# The vapour-transport plateau of water-assisted debonding

A crack that advances along an oxide bond by reacting with water can run no faster than water reaches its tip. A model with two sites and one link gives this speed limit in closed form.

## Premises

The crack front is straight and moves at a steady speed $v$. The distance $x$ runs from the tip back into the open crack. Currents and conductances are per unit length of front.

**Opening.** The two wafers are the same isotropic, linear elastic solid with plane-strain modulus $E'$, loaded in mode I. The oxide provides the reacting surface and has no separate stiffness. For a stress intensity factor $K$, the near-tip field gives the full opening $g=(K/E')\sqrt{32x/\pi}$. With Irwin's relation $G=K^2/E'$ for the energy release rate,

$$g^2=\frac{32\,G\,x}{\pi E'}. \tag{1}$$

We take this to hold from the reaction distance $x_1$ to an outer distance $x_2$, both independent of $G$.

**Transport.** In this range the gap is narrower than the mean free path of the gas. Water moves by Knudsen diffusion with $D=Aug$, where $A$ is a constant and $u=\sqrt{8k_BT/\pi m}$ is the mean thermal speed of molecules of mass $m$. The walls neither take up nor carry water between $x_1$ and $x_2$. Their motion relative to the tip is left out at first and restored below. For a local number density $\rho(x)$, the current toward the tip is

$$J=gD\,\frac{d\rho}{dx}=\kappa\,x\,\frac{d\rho}{dx},\qquad \kappa=\frac{32AuG}{\pi E'}. \tag{2}$$

One factor of $g$ comes from the cross-section and the other from the diffusivity.

**Reaction.** The crack advances by reaction with water alone. It consumes $N$ molecules per unit area of debonded interface, both faces counted together. The reaction takes place at $x_1$, is irreversible and is first order in the density $n_1$ there. We assume a rate coefficient that rises exponentially with load:

$$Nv=J=k\,n_1,\qquad k=k_0\,e^{G/G_*}. \tag{3}$$

## The two-site model

Site 1 is the reaction site at $x_1$, with unknown density $n_1$. Site 2 is a reservoir at $x_2$, with fixed density $n$. One basis function $\phi$, rising from $\phi(x_1)=0$ to $\phi(x_2)=1$, describes the density between them:

$$\rho(x)=n_1+(n-n_1)\,\phi(x).$$

Define the link current as the average of the local current (2) with the weight $\phi'=d\phi/dx$, whose integral is one. Then

$$J=C\,(n-n_1),\qquad C=\kappa\int_{x_1}^{x_2}x\,\phi'^2\,dx. \tag{4}$$

Equation (2) contains the derivative of $\rho$ with respect to $\ln x$, so we choose a function linear in $\ln x$:

$$\phi_0=\frac{\ln(x/x_1)}{L},\qquad L=\ln\frac{x_2}{x_1},\qquad C=\frac{\kappa}{L}. \tag{5}$$

At site 1, supply equals consumption: $C(n-n_1)=kn_1$. The fraction of the reservoir density that remains at the tip is therefore

$$\theta=\frac{n_1}{n}=\frac{C}{k+C}.$$

Inserting this in (3) gives the crack speed:

$$\frac1v=\frac1{v_r}+\frac1{v_s},\qquad v_r=\frac{kn}{N},\qquad v_s=\frac{Cn}{N}. \tag{6}$$

Reaction and supply act as two resistances in series. For $k\ll C$ the tip sees the reservoir density and $v$ approaches the reaction-limited speed $v_r$. For $k\gg C$ the tip is starved, and $v$ approaches from below the supply limit

$$\boxed{v_s=\frac{32\,A\,u\,n\,G}{\pi E'\,N\ln(x_2/x_1)}} \tag{7}$$

Neither $k_0$ nor $G_*$ appears in it. Differentiating (6) gives the slope on logarithmic axes:

$$S=\frac{d\ln v}{d\ln G}=\theta\,\frac{G}{G_*}+(1-\theta). \tag{8}$$

At high load $\theta$ falls exponentially and $S$ tends to 1. The plateau is thus a range in which the speed grows in proportion to $G$ instead of exponentially.

## Comparison with the general statement

**Continuum solution.** Now allow any profile $\rho(x)$. In the steady state $J$ is independent of $x$. Dividing (2) by $x$ and integrating from $x_1$ to $x_2$ gives

$$JL=\kappa\,(n-n_1).$$

This is (4) with the conductance (5), so the two-site model reproduces the continuum result exactly. Setting $n_1=0$ and $J=Nv$ returns (7). The logarithm arises because each decade of distance adds the same resistance, $\ln 10/\kappa$.

**Other basis functions.** Write $\phi=\phi_0+\eta$, with $\eta$ zero at both sites. The cross term in (4) vanishes because $x\phi_0'$ is constant, leaving

$$C=\frac{\kappa}{L}+\kappa\int_{x_1}^{x_2}x\,\eta'^2\,dx.$$

Any other basis function therefore overestimates the supply. A straight line in $x$ gives $C=\kappa(x_2+x_1)/[2(x_2-x_1)]$, which lacks the logarithm.

**Moving walls.** Seen from the tip, the walls move toward larger $x$ at speed $v$ and carry the gas with them. The balance becomes

$$Nv=\kappa x\,\frac{d\rho}{dx}-vg\rho.$$

For $n_1=0$ this makes $\rho$ rise monotonically from 0 to $n$. Dividing by $x$ and integrating gives

$$\kappa n=v\left(NL+\int_{x_1}^{x_2}\frac{g\rho}{x}\,dx\right).$$

By (1), $\int g\,dx/x=2(g_2-g_1)$, where $g_1$ and $g_2$ are the openings at the two sites. Since $0\le\rho\le n$, the supply-limited speed obeys

$$\frac{v_s}{1+\varepsilon}\le v\le v_s,\qquad \varepsilon=\frac{2n\,(g_2-g_1)}{NL}. \tag{9}$$

## An oxide bond in nitrogen with 10 ppm of water

Take oxide-bonded silicon wafers in nitrogen at 300 K and 100 kPa, with a water mole fraction of 10 ppm. Assume that the reservoir has this ambient composition. The ideal gas law gives $n$ = 2.41 × 10²⁰ m⁻³, and a molecular mass of 18 amu gives $u$ = 594 m/s.

The compiled elastic constants of silicon (Oses 2018) are $C_{11}$ = 165.64 GPa, $C_{12}$ = 63.94 GPa and $C_{44}$ = 79.51 GPa. We define the isotropic solid by their Voigt averages, $B=(C_{11}+2C_{12})/3$ and $\mu=(C_{11}-C_{12}+3C_{44})/5$. Then $E'=4\mu(3B+\mu)/(3B+4\mu)$ = 174 GPa.

The remaining parameters are assumed, so the speeds below are those of the model.

| Assumed parameter | Value |
|---|---|
| Knudsen constant $A$ | 0.5 |
| Consumption $N$ | 2 nm⁻² |
| Reaction distance $x_1$ | 2 nm |
| Reservoir distance $x_2$ | 10 µm |
| Mean free path | 60 nm |
| Rate prefactor $k_0$ | 1 × 10⁻¹³ m²/s |
| Load scale $G_*$ | 0.1 J/m² |

At $G$ = 1.5 J/m² the gap widens from $g_1$ = 0.419 nm to $g_2$ = 29.6 nm. With $L$ = 8.52, the link conductance is $C$ = 3.06 × 10⁻⁹ m²/s, and the supply limit is

**$v_s$ = 370 nm/s.**

The moving walls lower this by a fraction of at most $\varepsilon$ = 8.3 × 10⁻⁷. The straight-line basis function would overestimate it by a factor of 4.26. Doubling the assumed $x_1$ would raise it by 8.9%.

Equations (6) to (8) give the approach to the plateau:

| $G$ (J/m²) | $v_r$ (nm/s) | $v_s$ (nm/s) | $v$ (nm/s) | $\theta$ | $S$ |
|---|---|---|---|---|---|
| 0.6 | 4.87 | 148 | 4.71 | 0.968 | 5.84 |
| 0.9 | 97.8 | 222 | 67.9 | 0.694 | 6.55 |
| 1.2 | 1960 | 296 | 257 | 0.131 | 2.44 |
| 1.5 | 3.95 × 10⁴ | 370 | 366 | 0.00928 | 1.13 |
| 1.8 | 7.93 × 10⁵ | 444 | 443 | 5.59 × 10⁻⁴ | 1.01 |

At the highest load $g_2$ is 32.5 nm, below the assumed mean free path, as the transport premise requires. Between the last two rows $v_r$ grows by a factor of 20.1, while $v$ grows by a factor of 1.21.

Within the tabulated range, the crossover $k=C$ lies at $G$ = 0.992 J/m². Both $v_r$ and $v_s$ are proportional to $n$, so a change in humidity rescales the whole curve without moving the crossover.

How quickly does the supply of water take control of the crack as the load rises? The plot shows $v$ from (6) and its two limits against $G$ on a logarithmic speed axis, for 10 ppm of water at 300 K and the assumed parameters above. The speed follows the exponential $v_r$ at low load, is half of either limit at the crossover, and by $G$ = 1.5 J/m² lies only 0.93% below the plateau $v_s$, which grows in proportion to $G$.

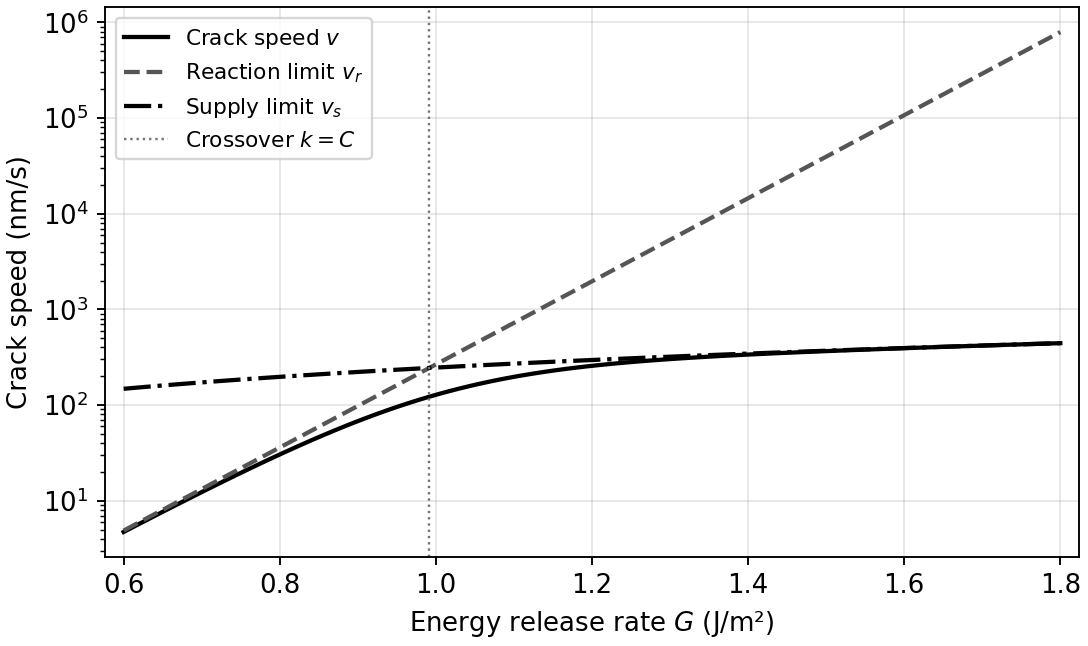

## Consequence for a blade test

For slender beams held apart by a blade of fixed thickness, beam theory gives $G=G_i(a_i/a)^4$. Here $a$ is the crack length, and $a_i$ and $G_i$ are the initial values. Assume that the steady-state speed holds at each instant, and let $v_i$ be the supply limit (7) at $G_i$. Then $da/dt\le v_i(a_i/a)^4$, which integrates to

$$\frac{G(t)}{G_i}\ge\left(1+\frac{5v_it}{a_i}\right)^{-4/5}. \tag{10}$$

For $G_i$ = 1.5 J/m² and $a_i$ = 25 mm, the bond energy read from the crack length falls by at most 3.4% in 600 s. A reading taken within 171 s loses at most 1%. By (7) and (10), this time is inversely proportional to the water density and independent of the reaction parameters $k_0$ and $G_*$.